# Exciton couplet of two crossed gold nanorods

## Problem

Two identical gold nanorods form a rigid stack in vacuum. Their centres are $R$ = 40 nm apart, and both long axes are perpendicular to the line of centres. Seen along the line from rod 1 to rod 2, the far rod is turned clockwise from the near one by $\theta$ = 45°. Many such stacks, independent of each other, are randomly oriented in the light beam.

**Model of one rod.** One longitudinal plasmon mode, represented by a point dipole at the rod's centre, with assumed parameters:

| Quantity | Assumed value |
|---|---|
| excitation energy $E_0$ | 1.5 eV |
| transition dipole $\mu$, along the rod | 5.0 × 10⁻²⁷ C m |
| standard deviation $s$ of the Gaussian band | 0.1 eV |

**Find**

1. the coupling $V$ and the two transition energies;
2. the two rotational strengths;
3. the circular dichroism $\Delta\sigma=\sigma_L-\sigma_R$ (absorption cross sections per stack) at $E_0-s$ and $E_0+s$;
4. the effect of doubling $R$, of reversing the twist, and of setting $\theta$ to a right angle.

**Conventions.** SI units. $\mathbf R_{12}=\mathbf r_2-\mathbf r_1=R\,\hat{\mathbf z}$; $\theta>0$ is a right-handed rotation about $+\hat{\mathbf z}$. Left circular light has positive helicity: $\mathbf e_L=(\hat{\mathbf x}'+i\hat{\mathbf y}')/\sqrt2$ for a wave $e^{i(kz'-\omega t)}$ travelling along $z'$.

**Premises.** Near-field dipole coupling; one-quantum states; first order in $kR$; the same band shape $g$ for both transitions. The results are those of this model.

## Solution

### 1. Coupled states

$|1\rangle$ and $|2\rangle$ carry one quantum on rod 1 or rod 2. The transition dipoles $\boldsymbol\mu_1,\boldsymbol\mu_2$ are real. In this basis

$$H=\begin{pmatrix}E_0&V\\V&E_0\end{pmatrix},\qquad V=\frac{\boldsymbol\mu_1\cdot\boldsymbol\mu_2-3(\boldsymbol\mu_1\cdot\hat{\mathbf z})(\boldsymbol\mu_2\cdot\hat{\mathbf z})}{4\pi\varepsilon_0R^3}.$$

Both dipoles are perpendicular to $\hat{\mathbf z}$, so

$$V=\frac{\mu^2\cos\theta}{4\pi\varepsilon_0R^3},\qquad |\pm\rangle=\frac{|1\rangle\pm|2\rangle}{\sqrt2},\qquad E_\pm=E_0\pm V.$$

Numbers:

$V$ = (5.0 × 10⁻²⁷ C m)² cos 45° / [4π (8.854 × 10⁻¹² C² J⁻¹ m⁻¹)(4.0 × 10⁻⁸ m)³] = 2.48 × 10⁻²¹ J = **15.5 meV**

$E_+$ = **1.5155 eV**, $E_-$ = **1.4845 eV**

### 2. Rotational strengths

Definition: $\mathcal R_n=\mathrm{Im}\,\langle0|\boldsymbol\mu|n\rangle\cdot\langle n|\mathbf m|0\rangle$.

A linear current at $\mathbf r_j$ has the magnetic moment $\tfrac12\mathbf r_j\times\dot{\boldsymbol\mu}_j$. The Heisenberg equation gives $\langle j|\dot{\boldsymbol\mu}_j|0\rangle=(iE_0/\hbar)\boldsymbol\mu_j$. Hence

$$\langle j|\mathbf m|0\rangle=\frac{iE_0}{2\hbar}\,\mathbf r_j\times\boldsymbol\mu_j .$$

Insert $|\pm\rangle$:

$$\mathcal R_\pm=\frac{E_0}{4\hbar}(\boldsymbol\mu_1\pm\boldsymbol\mu_2)\cdot(\mathbf r_1\times\boldsymbol\mu_1\pm\mathbf r_2\times\boldsymbol\mu_2).$$

Terms with the same rod twice vanish. The cross terms combine to

$$\mathcal R_\pm=\mp\frac{E_0}{4\hbar}\,T,\qquad T=\mathbf R_{12}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2)=R\mu^2\sin\theta .$$

With the wavenumber $\tilde\nu_0=E_0/(hc)$ this reads

$$\frac{\mathcal R_\pm}{c}=\mp\frac{\pi\tilde\nu_0}{2}\,T .$$

The two strengths cancel in the sum.

Numbers:

- $\tilde\nu_0$ = 1.21 × 10⁶ m⁻¹
- $T$ = (4.0 × 10⁻⁸ m)(5.0 × 10⁻²⁷ C m)² sin 45° = 7.07 × 10⁻⁶¹ C² m³
- $\mathcal R_+/c$ = **−1.34 × 10⁻⁵⁴ C² m²** at $E_+$
- $\mathcal R_-/c$ = **1.34 × 10⁻⁵⁴ C² m²** at $E_-$

### 3. From rotational strength to dichroism

**Light coupling.** For left circular light $\mathbf B=-(i/c)\mathbf E$; for right circular light $\mathbf B=+(i/c)\mathbf E$. Write $\langle n|\mathbf m|0\rangle=i\mathbf m_n$ with real $\mathbf m_n$. The transition amplitude is then proportional to $(\boldsymbol\mu_n\pm\mathbf m_n/c)\cdot\mathbf e$, upper sign for left. The orientation average of its square is

$$\tfrac13\left(\mu_n^2\pm\frac{2\mathcal R_n}{c}+\frac{m_n^2}{c^2}\right),$$

so left minus right gives $4\mathcal R_n/(3c)$. The interference of electric dipole and electric quadrupole averages to zero, because the quadrupole tensor is symmetric.

**Cross section.** A field of amplitude $F$ has the intensity $\varepsilon_0cF^2/2$. The golden rule gives the rate $(2\pi/\hbar)(F^2/4)|\cdot|^2g$. Absorbed power divided by intensity yields the prefactor $\pi E/(\varepsilon_0\hbar c)$. Therefore

$$\Delta\sigma(E)=\frac{4\pi E}{3\varepsilon_0\hbar c}\left[\frac{\mathcal R_+}{c}\,g(E-E_0-V)+\frac{\mathcal R_-}{c}\,g(E-E_0+V)\right],$$

$$g(y)=\frac{e^{-y^2/2s^2}}{\sqrt{2\pi}\,s}.$$

**Small splitting.** Here $V<s$. To first order in $V$, $g(y+V)-g(y-V)=2Vg'(y)$, and

$$\boxed{\Delta\sigma(E)=\frac{4\pi^2\tilde\nu_0E}{3\varepsilon_0\hbar c}\;V\,T\;g'(E-E_0)}$$

$\Delta\sigma/E$ is thus a first derivative of the band. Its extrema lie at $E_0\mp s$, where $g'=\pm e^{-1/2}/(\sqrt{2\pi}\,s^2)$.

Numbers:

- $|g'|$ = 9.43 × 10³⁸ J⁻²
- $VT$ = (2.48 × 10⁻²¹ J)(7.07 × 10⁻⁶¹ C² m³) = 1.76 × 10⁻⁸¹ J C² m³
- prefactor at $E_0-s$: 1.28 × 10²⁵ J C⁻² m⁻¹
- $\Delta\sigma(E_0-s)$ = product of the three = 2.11 × 10⁻¹⁷ m² = **21.1 nm²**
- $\Delta\sigma(E_0+s)$ = **−24.1 nm²**

The unequal magnitudes come from the factor $E$.

**Next order.** The cubic term in $V$ multiplies the value at $E_0\mp s$ by $1-V^2/(3s^2)$, a reduction of 0.80 %. The unexpanded sum of two Gaussians gives 20.9 nm² at $E_0-s$.

### 4. Distance, twist and sign

For this stack

$$VT=\frac{\mu^4\sin2\theta}{8\pi\varepsilon_0R^2}.$$

- **Doubled distance.** $V$ falls to 1/8 and $T$ doubles. The dichroism falls to 1/4: $\Delta\sigma(E_0-s)$ = **5.28 nm²**.
- **Reversed twist.** $\theta\to-\theta$ keeps $V$ and reverses $T$. Both lobes change sign.
- **Right angle.** $V=0$. The two transitions coincide, their rotational strengths cancel, and $\Delta\sigma=0$ at every $E$.

**Exciton chirality rule.** The sign of $VT$ decides:

- $VT>0$: positive lobe at low energy, negative lobe at high energy;
- $VT<0$: the reverse.

Reversing the arrow of one dipole changes the sign of both $V$ and $T$, so the product depends on the rod axes and not on the chosen arrows. For this stacking, take the acute angle between the axes: a clockwise turn from the near rod to the far rod gives the positive low-energy lobe, as found in part 3.

The dichroism $\Delta\sigma$, as the unexpanded sum of two Gaussians, is plotted against the photon energy $E$ for the given stack ($R$ = 40 nm, $\theta$ = 45°) and for the three changes, each made alone, with $E_0$ = 1.5 eV, $\mu$ = 5.0 × 10⁻²⁷ C m and $s$ = 0.1 eV held fixed. Doubling the distance shrinks both lobes, reversing the twist mirrors the curve in the zero line, and at a right angle the curve is flat at zero.

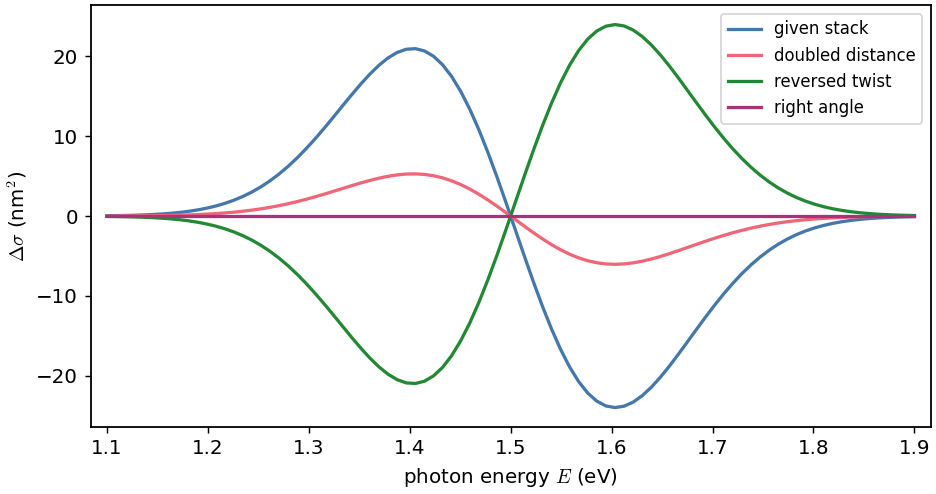

